# Resonant SWAP by modulated exchange

**Student:** Two electron spins sit in neighbouring dots with different Zeeman energies. If $D$ is that difference and the exchange $J$ is much smaller than $D$, how can exchange swap them?

**Lecturer:** Let us fix the model first. Each dot holds one electron in one fixed orbital and valley state, both Zeeman fields point along $z$, and there is no decoherence. With dimensionless spin operators,

$$H(t)=E_1S_{1z}+E_2S_{2z}+J(t)\left(\mathbf S_1\cdot\mathbf S_2-\tfrac14\right),\qquad J(t)=J_0+J_1\cos\omega t .$$

Here $D=E_1-E_2>0$ is constant, $J_1>0$ and $J_0\ge J_1$, so that $J(t)$ never becomes negative. We also take $J_0,J_1\ll D$.

The total $S_z$ is conserved. The parallel states $|\uparrow\uparrow\rangle$ and $|\downarrow\downarrow\rangle$ therefore decouple. Exchange gives them no energy, because $\mathbf S_1\cdot\mathbf S_2=\tfrac14$ there, so they acquire the phases $e^{\mp i\bar Et/\hbar}$ with $\bar E=(E_1+E_2)/2$.

In the antiparallel basis $(|\uparrow\downarrow\rangle,|\downarrow\uparrow\rangle)$, $\mathbf S_1\cdot\mathbf S_2-\tfrac14$ has diagonal elements $-\tfrac12$ and off-diagonal elements $\tfrac12$. With Pauli matrices $\sigma$ in this basis,

$$H_a=-\frac{J(t)}2+K(t),\qquad K(t)=\frac D2\sigma_z+\frac{J(t)}2\sigma_x .$$

**Student:** Then a constant $J_0$ leaves the two states mostly where they are. The field in $K$ points almost along $z$.

**Lecturer:** Yes. Define

$$W=\sqrt{D^2+J_0^2},\qquad \cos\theta=\frac DW,\qquad \sin\theta=\frac{J_0}W .$$

For $J_1=0$ the state precesses about an axis tilted by $\theta$ from $z$, and the transferred population is $\sin^2\theta\,\sin^2(Wt/2\hbar)$. It never exceeds $J_0^2/W^2$. The modulation has to supply the energy $W$.

## The rotating frame

**Student:** So you tune $\hbar\omega$ to $W$. But the modulation is along $\sigma_x$, and the static field is not exactly along $\sigma_z$.

**Lecturer:** We use axes attached to the static field:

$$\tau_z=\cos\theta\,\sigma_z+\sin\theta\,\sigma_x,\qquad \tau_x=\cos\theta\,\sigma_x-\sin\theta\,\sigma_z,\qquad \tau_y=\sigma_y .$$

These obey the Pauli algebra, and $\sigma_x=\sin\theta\,\tau_z+\cos\theta\,\tau_x$. Hence

$$K=\frac W2\tau_z+\frac{J_1}2\cos\omega t\,(\sin\theta\,\tau_z+\cos\theta\,\tau_x).$$

Set $\hbar\omega=W$ and write $\psi=R\,\psi_R$ with $R=e^{-i\omega t\tau_z/2}$. The Hamiltonian for $\psi_R$ is $K_R=R^\dagger KR-i\hbar R^\dagger\dot R$. Its last term is $-\hbar\omega\tau_z/2$, which cancels $W\tau_z/2$. Since

$$R^\dagger\tau_xR=\tau_x\cos\omega t-\tau_y\sin\omega t,$$

the double-angle formulas give $K_R=H_0+V(t)$, where

$$H_0=\frac{J_1\cos\theta}4\tau_x,$$

$$V=\frac{J_1\sin\theta}2\cos\omega t\,\tau_z+\frac{J_1\cos\theta}4\left(\tau_x\cos2\omega t-\tau_y\sin2\omega t\right).$$

**Student:** Where does the 4 come from? At $D=0$, a constant exchange $J$ has $K=J\sigma_x/2$ and swaps in $\pi\hbar/J$.

**Lecturer:** A linear modulation is the sum of two rotating ones, each with half the amplitude. One of them stands still in this frame and gives $H_0$. The other turns at $2\omega$ and sits in $V$.

Keeping $H_0$ alone, the evolution is $e^{-iH_0t/\hbar}$. It equals $-i\tau_x$ when $J_1\cos\theta\,t/4\hbar=\pi/2$, which gives

$$T=\frac{2\pi\hbar}{J_1\cos\theta}=\frac{2\pi\hbar W}{J_1D}\;\longrightarrow\;\frac{2\pi\hbar}{J_1}\quad\text{for }J_0/D\to0 .$$

This is twice the time that a constant exchange of size $J_1$ needs at $D=0$.

## What the dropped term can do

**Student:** You dropped $V$ because it oscillates. Its size is comparable to $H_0$, and $T$ is long. Why can't the errors pile up?

**Lecturer:** We can bound them. Let $S(t)=\int_0^tV\,dt'$. Integration gives

$$S=\frac{J_1\sin\theta}{2\omega}\sin\omega t\,\tau_z+\frac{J_1\cos\theta}{8\omega}\left[\tau_x\sin2\omega t+\tau_y(\cos2\omega t-1)\right].$$

The norm of a combination of Pauli matrices with real coefficients is the length of its coefficient vector. Using $\sin^22\omega t+(\cos2\omega t-1)^2=4\sin^2\omega t$,

$$\|S\|=\frac{J_1}{4\omega}\,|\sin\omega t|\sqrt{1+3\sin^2\theta}\;\le\; s,\qquad s=\frac{J_1}{4\omega}\sqrt{1+3\sin^2\theta}.$$

Let $U_R$ be the full propagator of $K_R$ and $U_0=e^{-iH_0t/\hbar}$. The product $Q=U_0^\dagger U_R$ obeys $i\hbar\dot Q=U_0^\dagger VU_R$. Replace $V$ by $\dot S$ and integrate by parts:

$$Q(T)-1=-\frac i\hbar\,U_0^\dagger SU_R\Big|_{T}-\frac1{\hbar^2}\int_0^TU_0^\dagger\,(H_0S-SK_R)\,U_R\,dt .$$

Now $\|H_0\|\le J_1/4$. Also $\|K_R\|\le J_1/2$, because $K_R$ is $R^\dagger(J_1\cos\omega t\,\sigma_x/2)R$. Unitary factors do not change norms, so

$$\|U_R-U_0\|\le\delta,\qquad \delta=\frac s\hbar\left(1+\frac{3J_1T}{4\hbar}\right)=\frac{J_1}{4W}\sqrt{1+3\sin^2\theta}\left(1+\frac{3\pi}{2\cos\theta}\right).$$

The long time $T\propto1/J_1$ cancels one factor $J_1$, and one factor $J_1/W$ survives. The accumulated error vanishes as $J_1/D\to0$.

**Student:** That compares states in the tilted frame. I prepare $|\uparrow\downarrow\rangle$, which is not an eigenstate of $\tau_z$.

**Lecturer:** Then we return to the original frame. With $\varphi=\omega T$, the propagator without $V$ is

$$U_{\rm id}=R(T)(-i\tau_x)=-i\left(\tau_x\cos\frac\varphi2+\tau_y\sin\frac\varphi2\right).$$

Its diagonal elements in the spin basis have magnitude $\sin\theta\,|\cos(\varphi/2)|$. Adding the error bound by the triangle inequality, the full transferred population $P$ satisfies

$$P\ge1-\left(\sin\theta\,\left|\cos\frac\varphi2\right|+\delta\right)^2,$$

provided that the bracket is at most 1. For $J_0/D\to0$ and $J_1/D\to0$ this tends to 1. The antiparallel populations swap.

**Student:** Must I include $J_0$ in the frequency? I could drive at $\hbar\omega=D$.

**Lecturer:** A detuning $\Delta=W-\hbar\omega$ leaves $\Delta\tau_z/2$ in the rotating frame. The averaged Hamiltonian $\Delta\tau_z/2+J_1\cos\theta\,\tau_x/4$ then transfers between the $\tau_z$ eigenstates at most the population

$$\frac{(J_1\cos\theta/2)^2}{(J_1\cos\theta/2)^2+\Delta^2}.$$

So "near resonance" means $|\Delta|\ll J_1/2$. Being near on the scale of $D$ does not suffice.

## Populations are not yet a SWAP

**Student:** Suppose $P=1$. The states $|\uparrow\downarrow\rangle$ and $|\downarrow\uparrow\rangle$ have changed places and the parallel states stayed. That is a SWAP.

**Lecturer:** Populations say nothing about phases. Restore the scalar $-J(t)/2$ that we split off. It commutes with $K$ and multiplies the antiparallel block by $e^{i\chi/2}$, where

$$\chi=\frac1\hbar\int_0^TJ(t)\,dt=\frac{J_0T}\hbar+\frac{J_1}{\hbar\omega}\sin\omega T .$$

The parallel states do not get this factor, so $\chi$ is a conditional phase.

Next, $K(t)$ is traceless, so its propagator has determinant 1. For a unitary $2\times2$ matrix with determinant 1, the off-diagonal elements obey $u_{21}=-u_{12}^*$, and their product is $-|u_{12}|^2=-P$. With the scalar factor restored, the off-diagonal elements of the whole block satisfy

$$u_{12}u_{21}=-P\,e^{i\chi}.$$

This step did not drop $V$.

**Student:** I can still rotate each spin about $z$ afterwards. Why not remove the phase that way?

**Lecturer:** Apply $e^{i(aS_{1z}+bS_{2z})}$. It multiplies the parallel states by $e^{\pm i(a+b)/2}$ and the two antiparallel states by $e^{\pm i(a-b)/2}$. Choose $a+b=2\bar ET/\hbar$, which sets both parallel phases to zero. The difference $a-b$ can then make $u_{12}$ and $u_{21}$ equal, but it cannot change their product.

A SWAP has $u_{12}u_{21}=1$. At $P=1$ this requires

$$\chi=(2k+1)\pi,\qquad k\ \text{an integer}.$$

It is also sufficient. If the product is 1, the equalised elements are both $1$ or both $-1$, and adding $2\pi$ to $a-b$ reverses both signs.

**Student:** So the aim is not to cancel the conditional phase. If $\chi$ were a multiple of $2\pi$, what would I have?

**Lecturer:** The product would be $-1$, and $z$ rotations would bring both elements to $i$. That is an iSWAP. The resonant rotation contributes the minus sign, and the static exchange has to supply another.

To leading order in $J_0/D$ and $J_1/D$, $\chi=2\pi J_0/J_1$, and the SWAP condition becomes

$$J_0=\left(k+\tfrac12\right)J_1 .$$

The choice $k=0$ violates $J_0\ge J_1$. The smallest allowed choice is $k=1$, with $J_0=\tfrac32J_1$.

**Student:** And if the device forces another $J_0$ on me?

**Lecturer:** At $P=1$ the equalised elements are then both $e^{i\eta}$ with $2\eta=\pi+\chi$, up to a common sign. A separate conditional-phase gate $\mathrm{diag}(1,e^{-i\eta},e^{-i\eta},1)$, in the order $\uparrow\uparrow,\uparrow\downarrow,\downarrow\uparrow,\downarrow\downarrow$, completes the SWAP.

## Numbers for a Si-MOS pair

**Student:** Let me try it for a silicon MOS pair with $D/h=$ 20 MHz and $J_1/h=$ 1 MHz. I take $J_0=\tfrac32J_1$?

**Lecturer:** Use that as the starting point, and then solve the full condition $\chi=3\pi$ with $T=2\pi\hbar W/(J_1D)$ and $\hbar\omega=W$. In terms of $x=J_0/J_1$ and $d=D/J_1$ it reads

$$\frac{2\pi x\sqrt{d^2+x^2}}d+\frac{\sin\left[2\pi(d^2+x^2)/d\right]}{\sqrt{d^2+x^2}}=3\pi .$$

The root between $x=1$ and $x=2$ gives these settings for the model pair:

| Quantity | Value |
|---|---|
| static exchange $J_0/h$ | 1.491 MHz |
| modulation frequency $\omega/2\pi=W/h$ | 20.055 MHz |
| gate time $T$ | 1002.8 ns |
| largest transfer with $J_0$ alone, $J_0^2/W^2$ | 0.00553 |
| error bound $\delta$ | 0.0720 |
| guaranteed transfer $P$, at least | 0.980 |

Driving at $D/h$ instead would mean a detuning of 55.5 kHz. By the detuning formula, the peak transfer between the $\tau_z$ eigenstates would fall short of 1 by 0.0122.

The resonance becomes narrower as $J_1$ decreases, and its peak moves down towards $D/h$. The curves show the peak transfer from the detuning formula against the modulation frequency, with $D/h$ fixed at 20 MHz and $J_0$ solved anew from $\chi=3\pi$ for each $J_1$. For $J_1/h=$ 1 MHz, a drive at $(D-J_1)/h$ is still close to resonance on the scale of $D$, yet its peak transfer is only 0.18.

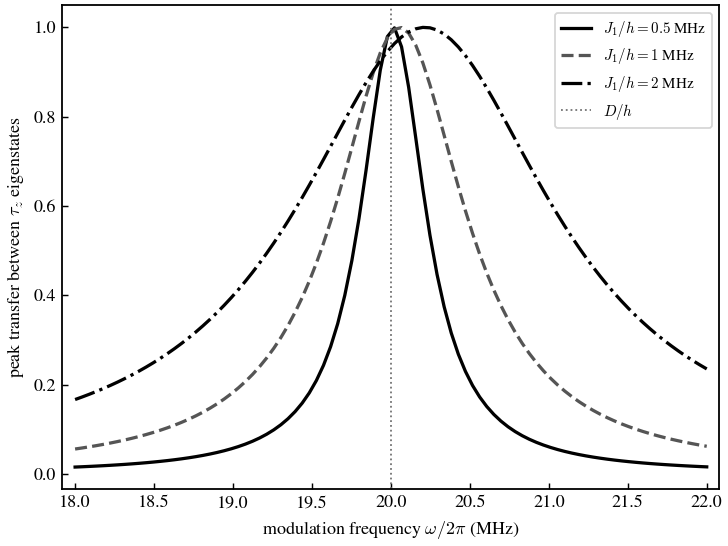

**Student:** A lower bound is safe, but what is $P$ itself?

**Lecturer:** Expand the state as $\psi=\sum_ne^{in\omega t}c_n(t)$. The equation $i\hbar\dot\psi=K\psi$ is satisfied if

$$i\hbar\dot c_n=\left(\frac D2\sigma_z+\frac{J_0}2\sigma_x+n\hbar\omega\right)c_n+\frac{J_1}4\sigma_x(c_{n-1}+c_{n+1}),$$

with $c_0(0)=\psi(0)$ and all other $c_n(0)=0$. These coefficients are constant, so one matrix exponential solves the system. Cutting it at $|n|\le4$ gives $P=$ 0.9947. Extending it to $|n|\le5$ changes $P$ by less than one part in a million.

**Student:** How close is the whole gate to a SWAP?

**Lecturer:** Since $\chi=3\pi$, the product is $u_{12}u_{21}=P$, and $z$ rotations make both elements $\sqrt P$. The parallel elements are 1. The overlap with the ideal gate is therefore $\mathrm{Tr}(U_{\rm SWAP}^\dagger U)=2+2\sqrt P$. For a unitary gate in dimension 4, the fidelity averaged over pure input states is

$$F=\frac{|\mathrm{Tr}(U_{\rm SWAP}^\dagger U)|^2+4}{20}=\frac{(1+\sqrt P)^2+1}5 .$$

For these settings $F=$ 0.9979. The conditional phase is matched, and the remaining infidelity in this model comes from the population that fails to swap.